## Appendix: NO yield of fully decomposed N₂O

### Premises and composition

The gas considered is the feed for nitriding oxidised silicon carbide. Pure N₂O decomposes completely in a closed, well-mixed, isothermal volume, and uptake by the wafer and NO₂ formation are excluded. The reactions are

- N₂O → N₂ + O
- O + N₂O → 2NO (fraction $\beta$) or N₂ + O₂ (fraction $1-\beta$), with total rate coefficient $k$
- O → ½O₂ at the wall, with loss frequency $\nu$

Let $b$ be the number of NO molecules formed per N₂O decomposed. Nitrogen and oxygen balances then leave $(2-b)/2$ N₂ and $(1-b)/2$ O₂. The total is $3/2$, so the mole fractions are

$$y_{\rm NO}=\frac{2b}{3},\qquad y_{\rm O_2}=\frac{1-b}{3},\qquad y_{\rm N_2}=\frac{2-b}{3}.$$

Without wall loss, each O atom consumes a second N₂O. Two N₂O then give $2\beta$ NO, so $b=\beta$. Wall recombination lowers $b$ but leaves the three formulas unchanged.

### Dimensional analysis and yield

The quantities $\nu$, $k$ and the initial N₂O number density $n_0$ contain two independent dimensions, length and time. They form one group,

$$\Lambda=\frac{\nu}{k n_0},\qquad n_0=\frac{p}{k_{\rm B}T},$$

where $p$ is the initial pressure. Let O be in steady state, with dissociation rate $r=(\nu+kn)[{\rm O}]$. N₂O disappears at the rate $r+kn[{\rm O}]$ and NO forms at $2\beta kn[{\rm O}]$. The rate $r$ cancels from their ratio. With $x=n/n_0$,

$$b=\beta\int_0^1\frac{2x}{2x+\Lambda}\,dx=\beta F(\Lambda),\qquad F=1-\frac{\Lambda}{2}\ln\!\left(1+\frac{2}{\Lambda}\right).$$

### Limits and crossovers

| Regime | Result with leading correction |
|---|---|
| $b\to0$ | $y_{\rm NO}=2b/3$, $y_{\rm O_2}=1/3-b/3$, $y_{\rm N_2}=2/3-b/3$ |
| $\delta=1-b\to0$ | $y_{\rm NO}=2/3-2\delta/3$, $y_{\rm O_2}=\delta/3$, $y_{\rm N_2}=1/3+\delta/3$ |
| $\Lambda\to0$ | $b=\beta[1-(\Lambda/2)\ln(2/\Lambda)-\Lambda^2/4+\dots]$ |
| $\Lambda\to\infty$ | $b=\beta[1/\Lambda-4/(3\Lambda^2)+\dots]$ |

At fixed $\Lambda$, $b$ is linear in $\beta$: it vanishes as $\beta\to0$ and equals $F-(1-\beta)F$ near $\beta=1$.

NO equals O₂ at $b=1/3$ and N₂ at $b=2/3$. Since $F<1$ for $\Lambda>0$, reaching these points with wall loss requires $\beta>1/3$ and $\beta>2/3$, respectively.

The leading forms $\beta$ and $\beta/\Lambda$ intersect at $\Lambda=1$. The yield falls to $\beta/2$ at $\Lambda_{1/2}=$ 0.796. For $\Lambda\gg1$, $b\simeq\beta kp/(\nu k_{\rm B}T)$, which is proportional to pressure at fixed $T$, $k$, $\nu$ and $\beta$.

How closely do the two leading forms follow the full yield between the limits? The plot shows $b/\beta=F(\Lambda)$, which holds for any fixed $\beta$, together with the leading forms 1 and $1/\Lambda$, each drawn on its own side of their intersection. The full curve lies below them throughout and departs most at $\Lambda=1$, where $b/\beta$ is only 0.451.

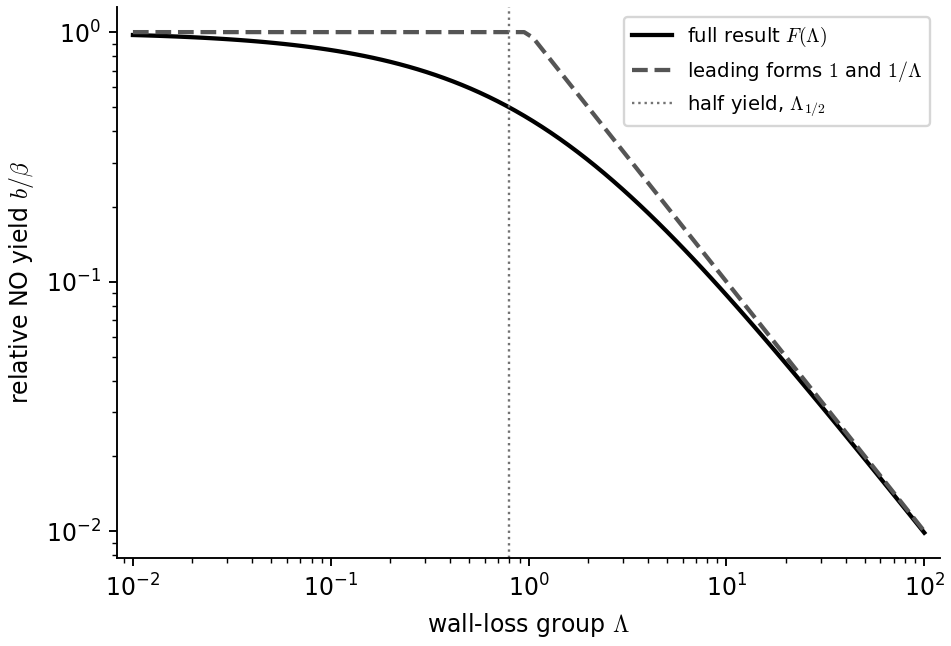

### Wall-dominated model

Take $T=$ 1500 K and $p=$ 10 Pa, with assumed parameters $k=$ 10⁻¹³ cm³/s, $\nu=$ 1000 s⁻¹ and $\beta=$ 0.5. Then $n_0=$ 4.83 × 10¹⁴ cm⁻³, $\Lambda=$ 20.7 and $b=$ 0.0227. The two-term large-$\Lambda$ form gives $b=$ 0.0226.

| Model case | NO | O₂ | N₂ |
|---|---:|---:|---:|
| No wall loss, $b=\beta$ | 0.333 | 0.167 | 0.500 |
| Stated wall loss | 0.0151 | 0.326 | 0.659 |
| Complete wall recombination, $b=0$ | 0 | 1/3 | 2/3 |

With the other parameters fixed, the half-yield crossover lies at an initial pressure of 260 Pa. The stated pressure is below it, on the wall-dominated side.